Dear colleague,

If you sample a resist edge at discrete points, the spectrum that you compute contains roughness from above your frequency band. For an exponential covariance this folded part can be summed in closed form. The problem below puts numbers to it, and its solution gives you formulas that recover the roughness parameters from the sampled spectrum.

\section*{Problem}

A model ArF resist edge runs along $y$. Its deviation $w(y)$ from the known mean line is stationary, has zero mean, and has the covariance
\begin{equation}
C(y)=\langle w(y')\,w(y'+y)\rangle=\sigma^2 e^{-|y|/\xi},
\label{cov}
\end{equation}
with an assumed correlation length $\xi=30$~nm and an assumed standard deviation $\sigma=1.5$~nm. You read the edge position at points spaced by $d=5$~nm. Each reading is the value of $w$ at a point, without averaging along $y$ and without readout noise.

Frequencies $f$ are in cycles per length. Spectra are two-sided, so that the integral over positive and negative $f$ gives the variance, and their unit is nm$^3$.

\begin{enumerate}
\item[(a)] Find the spectrum $P_d(f)$ of the samples for an infinitely long record, and evaluate it at $f=0$, $1/(4d)$ and $1/(2d)$.
\item[(b)] Compare it with the spectrum $P(f)$ of the continuous edge. Up to which frequency does the relative excess $P_d/P-1$ stay at or below 0.1?
\item[(c)] How much of the variance in the sampled band comes from frequencies above $1/(2d)$?
\item[(d)] Suppose you determine $\xi$ and $\sigma$ from the two end values $P_d(0)$ and $P_d(1/(2d))$, but use the continuous formula for $P$. Which values do you get, and which formulas give the right ones?
\item[(e)] Suppose instead that you know $\xi$ and $\sigma$, and ascribe the excess $P_d-P$ to white readout noise. Which noise amplitude do you infer at each end of the band?
\end{enumerate}

\section*{Solution}

\subsection*{(a) The sampled spectrum}

Start from what you compute. From $N$ readings $w_n=w(nd)$ you form the periodogram
\begin{equation}
S_N(f)=\frac{d}{N}\left|\sum_{n=0}^{N-1}w_n e^{-2\pi i f n d}\right|^2 .
\end{equation}
Its expectation is a double sum over pairs of readings. The covariance depends on the separation of the pair alone, and $N-|n|$ pairs have the separation $nd$. Therefore
\begin{equation}
\langle S_N(f)\rangle=d\sum_{|n|<N}\left(1-\frac{|n|}{N}\right)C(nd)\,e^{-2\pi i f n d}.
\label{finite}
\end{equation}
The candidate for the limit of a long record is the sum without the triangular weight,
\begin{equation}
P_d(f)=d\sum_{n=-\infty}^{\infty}C(nd)\,e^{-2\pi i f n d}.
\label{def}
\end{equation}
To confirm it, set $r=e^{-d/\xi}$ and subtract. Each term with $|n|<N$ differs by the fraction $|n|/N$, and each term with $|n|\ge N$ is missing altogether, which is at most the fraction $|n|/N$. Hence
\begin{equation}
\left|\langle S_N\rangle-P_d\right|\le\frac{d}{N}\sum_{n=-\infty}^{\infty}|n|\,C(nd)=\frac{2\sigma^2 d}{N}\,\frac{r}{(1-r)^2}.
\label{bound}
\end{equation}
The right side vanishes as $N\to\infty$, so (\ref{def}) is the infinite-record spectrum.

Now do the sum. With the phase $\theta=2\pi f d$, the terms with $n\ge0$ and those with $n\le0$ are two geometric series that share the term $n=0$:
\begin{equation}
\frac{P_d}{\sigma^2 d}=\frac{1}{1-re^{-i\theta}}+\frac{1}{1-re^{i\theta}}-1
=\frac{1-r^2}{1-2r\cos\theta+r^2}.
\end{equation}
Divide numerator and denominator by $2r$. Since $(1-r^2)/(2r)=\sinh(d/\xi)$ and $(1+r^2)/(2r)=\cosh(d/\xi)$,
\begin{equation}
P_d(f)=\sigma^2 d\,\frac{\sinh(d/\xi)}{\cosh(d/\xi)-\cos(2\pi f d)},\qquad |f|\le\frac{1}{2d}.
\label{main}
\end{equation}
The fraction has no unit, and $\sigma^2 d$ carries nm$^2\times$nm $=$ nm$^3$, as it must.

At the three frequencies the cosine is $1$, $0$ and $-1$. The half-angle formulas then give
\begin{equation}
P_d(0)=\sigma^2 d\coth\frac{d}{2\xi},\quad
P_d\!\left(\frac{1}{4d}\right)=\sigma^2 d\tanh\frac{d}{\xi},\quad
P_d\!\left(\frac{1}{2d}\right)=\sigma^2 d\tanh\frac{d}{2\xi}.
\label{ends}
\end{equation}
For your edge $d/\xi=0.1667$ and
\begin{equation}
\sigma^2 d=(1.5~\mathrm{nm})^2\,(5~\mathrm{nm})=11.25~\mathrm{nm}^3 .
\end{equation}
The spectrum is therefore 135.3~nm$^3$ at $f=0$, 1.86~nm$^3$ at $f=1/(4d)=0.0500$~nm$^{-1}$, and 0.935~nm$^3$ at $f=1/(2d)=0.100$~nm$^{-1}$.

\subsection*{(b) Comparison with the continuous edge}

The continuous spectrum is the Fourier transform of (\ref{cov}):
\begin{equation}
P(f)=\int_{-\infty}^{\infty}C(y)\,e^{-2\pi i f y}\,dy=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}.
\label{cont}
\end{equation}
To connect the two spectra, write the covariance at the sample separations as the inverse transform of $P$, and cut the frequency axis into intervals of length $1/d$. The factor $e^{2\pi i f n d}$ is unchanged when $f$ shifts by $1/d$, so all intervals can be laid on top of one another:
\begin{equation}
C(nd)=\int_{-1/(2d)}^{1/(2d)}\left[\sum_{k=-\infty}^{\infty}P\!\left(f+\frac{k}{d}\right)\right]e^{2\pi i f n d}\,df .
\end{equation}
By (\ref{def}), $P_d$ put in place of the bracket gives the same integrals for every $n$. Both functions are continuous and have the period $1/d$; the sum over $k$ converges uniformly because $P$ falls as $1/f^2$. Continuous periodic functions with equal Fourier coefficients are equal, so
\begin{equation}
P_d(f)=\sum_{k=-\infty}^{\infty}P\!\left(f+\frac{k}{d}\right).
\label{alias}
\end{equation}
This is the aliasing: the term $k=0$ is the spectrum you want, and the other terms are roughness from outside the band. They are all positive, so $P_d>P$ at every frequency. At $f=1/(2d)$ the terms $k=0$ and $k=-1$ are equal, so there $P_d$ exceeds $2P$.

The values for your edge are:

\begin{center}
\begin{tabular}{lccc}
$f$ & $P_d$ (nm$^3$) & $P$ (nm$^3$) & $P_d/P$\\
\hline
$0$ & 135.3 & 135.0 & 1.002\\
$1/(4d)$ & 1.86 & 1.50 & 1.236\\
$1/(2d)$ & 0.935 & 0.379 & 2.469
\end{tabular}
\end{center}

For the frequency limit, put $a=d/\xi$ and divide (\ref{main}) by (\ref{cont}):
\begin{equation}
\rho(\theta)=\frac{P_d}{P}=\frac{\sinh a}{2a}\,\frac{a^2+\theta^2}{\cosh a-\cos\theta}.
\label{rho}
\end{equation}
One crossing settles the question if $\rho$ rises throughout $0<\theta\le\pi$. The sign of $d\rho/d\theta$ is that of
\begin{equation}
g=2\theta(\cosh a-\cos\theta)-(a^2+\theta^2)\sin\theta .
\end{equation}
With $\cosh a\ge1+a^2/2$ this obeys
\begin{equation}
g\ge a^2(\theta-\sin\theta)+4\theta\sin\frac{\theta}{2}\left[\sin\frac{\theta}{2}-\frac{\theta}{2}\cos\frac{\theta}{2}\right].
\end{equation}
The first term is positive because $\sin\theta<\theta$. The bracket is positive because $\tan t>t$ for $0<t<\pi/2$, and at $\theta=\pi$ it equals 1. So $\rho$ does rise, and the equation $\rho(\theta_*)=1.10$ has a single root in the band, $\theta_*=1.05$. The frequency limit is
\begin{equation}
f_*=\frac{\theta_*}{2\pi d}=\frac{1.05}{2\pi\,(5~\mathrm{nm})}=0.0335~\mathrm{nm}^{-1},
\end{equation}
which is the fraction 0.335 of the band edge $1/(2d)$.

The frequency $f$ runs from zero to the band edge in the plot of $P_d$ and $P$, with $\xi=30$~nm, $\sigma=1.5$~nm and $d=5$~nm held fixed. The two spectra nearly coincide at low frequency and separate towards the band edge, where $P_d$ levels off while $P$ keeps falling. The vertical line marks $f_*$, where the relative excess reaches 0.1.

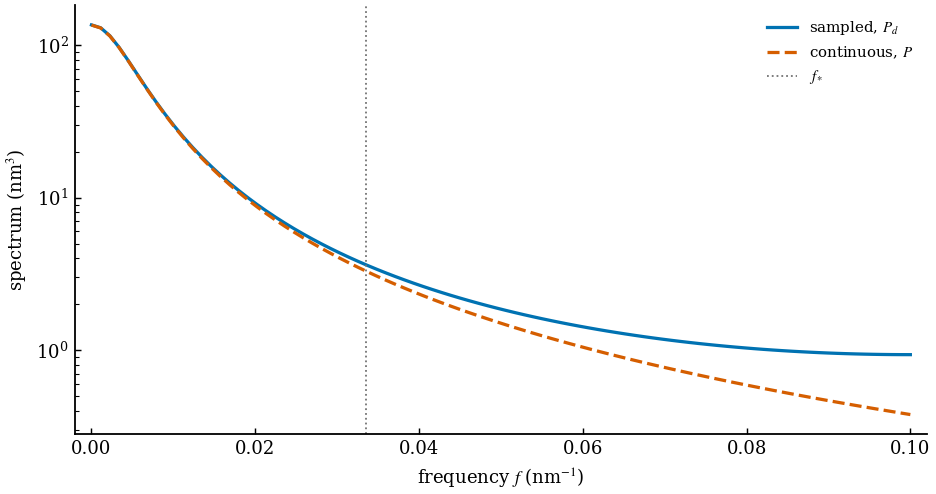

A smaller step helps at a fixed frequency. Both $a$ and $\theta$ are then proportional to $d$, and $2(\cosh a-\cos\theta)$ equals $a^2+\theta^2$ up to terms of fourth order in $d$, so $\rho\to1$ as $d\to0$. At the band edge, which moves outward as you refine the step, the ratio behaves differently:
\begin{equation}
\rho(\pi)=\frac{a^2+\pi^2}{2a}\tanh\frac{a}{2}\;\longrightarrow\;\frac{\pi^2}{4}\qquad(a\to0).
\label{edge}
\end{equation}
A finer step thus shifts the distorted end of the spectrum to higher frequency but does not remove it.

\subsection*{(c) Folded variance}

The term $n=0$ of the Fourier coefficients states that the sampled band holds the full variance:
\begin{equation}
\int_{-1/(2d)}^{1/(2d)}P_d(f)\,df=C(0)=\sigma^2 .
\end{equation}
The continuous spectrum has less in the same band,
\begin{equation}
\int_{-1/(2d)}^{1/(2d)}P(f)\,df=\frac{2\sigma^2}{\pi}\arctan\frac{\pi\xi}{d}.
\end{equation}
The difference is the variance folded in from above $1/(2d)$. As a fraction of $\sigma^2$ it is
\begin{equation}
\phi=1-\frac{2}{\pi}\arctan\frac{\pi\xi}{d}=0.0337,
\end{equation}
and in absolute terms
\begin{equation}
\phi\,\sigma^2=0.0337\times(1.5~\mathrm{nm})^2=0.0759~\mathrm{nm}^2 .
\end{equation}
Point sampling therefore leaves the expected variance intact and changes its distribution over frequency.

\subsection*{(d) Parameters from the two ends of the band}

Let $Q=P_d(0)/P_d(1/(2d))$. By (\ref{ends}), $Q=\coth^2(d/2\xi)$, which for your edge is 144.7. The continuous formula (\ref{cont}) would have this ratio equal to $1+(\pi\xi_c/d)^2$, where $\xi_c$ is the correlation length you would infer. Since $\coth^2u-1=1/\sinh^2u$,
\begin{equation}
\xi_c=\frac{d}{\pi}\sqrt{Q-1}=\frac{d}{\pi\sinh(d/2\xi)}=\frac{5~\mathrm{nm}}{\pi\times0.08343}=19.1~\mathrm{nm}.
\label{xic}
\end{equation}
The true value is 30~nm. Because $\sinh u>u$ for $u>0$, the inferred length lies below $2\xi/\pi$ at any step, and it tends to $2\xi/\pi$ as $d\to0$. A finer step does not cure this error, for the reason given at (\ref{edge}): the estimate uses the band edge.

The amplitude suffers as well. Setting $P_d(0)=2\sigma_c^2\xi_c$ gives
\begin{equation}
\sigma_c=\sqrt{\frac{P_d(0)}{2\xi_c}}=\sigma\sqrt{\frac{\pi}{2}\cosh\frac{d}{2\xi}}=1.88~\mathrm{nm},
\label{sigc}
\end{equation}
in place of 1.5~nm. The length comes out too small and the amplitude too large.

The right formulas follow from (\ref{ends}) at once. The ratio of the two end values contains $\xi$ alone, and their product contains $\sigma$ alone:
\begin{equation}
\xi=\frac{d}{2\,\mathrm{artanh}\,(1/\sqrt{Q})},\qquad
\sigma^2=\frac{1}{d}\sqrt{P_d(0)\,P_d\!\left(\frac{1}{2d}\right)} .
\label{inverse}
\end{equation}
With the values from part (a) the second one reads
\begin{equation}
\sigma^2=\frac{\sqrt{(135.3~\mathrm{nm}^3)(0.9353~\mathrm{nm}^3)}}{5~\mathrm{nm}}=2.25~\mathrm{nm}^2,
\end{equation}
the square of 1.5~nm. The first one returns $\xi=30$~nm.

\subsection*{(e) Aliasing mistaken for noise}

Suppose each reading carried an independent error of zero mean and variance $s^2$, uncorrelated with the edge. The covariance of the readings would gain $s^2$ at $n=0$ and nothing at other $n$. By (\ref{def}) the sampled spectrum would gain the constant $s^2d$. If you ascribe the excess over $P$ to such noise, you infer
\begin{equation}
s(f)=\sqrt{\frac{P_d(f)-P(f)}{d}} .
\end{equation}
At the band edge this is
\begin{equation}
s\!\left(\frac{1}{2d}\right)=\sqrt{\frac{(0.9353-0.3789)~\mathrm{nm}^3}{5~\mathrm{nm}}}=0.334~\mathrm{nm},
\end{equation}
and at $f=0$ it is 0.250~nm. The readings contain no noise at all, so both values are artefacts of aliasing. They also disagree with each other, whereas white noise would give the same $s$ at both ends.

If your readings do carry white noise of this kind, compare the data with $P_d(f)+s^2d$, where $P_d$ is taken from (\ref{main}). The folded roughness is then already in the first term, and the constant $s^2d$ stands for readout noise alone.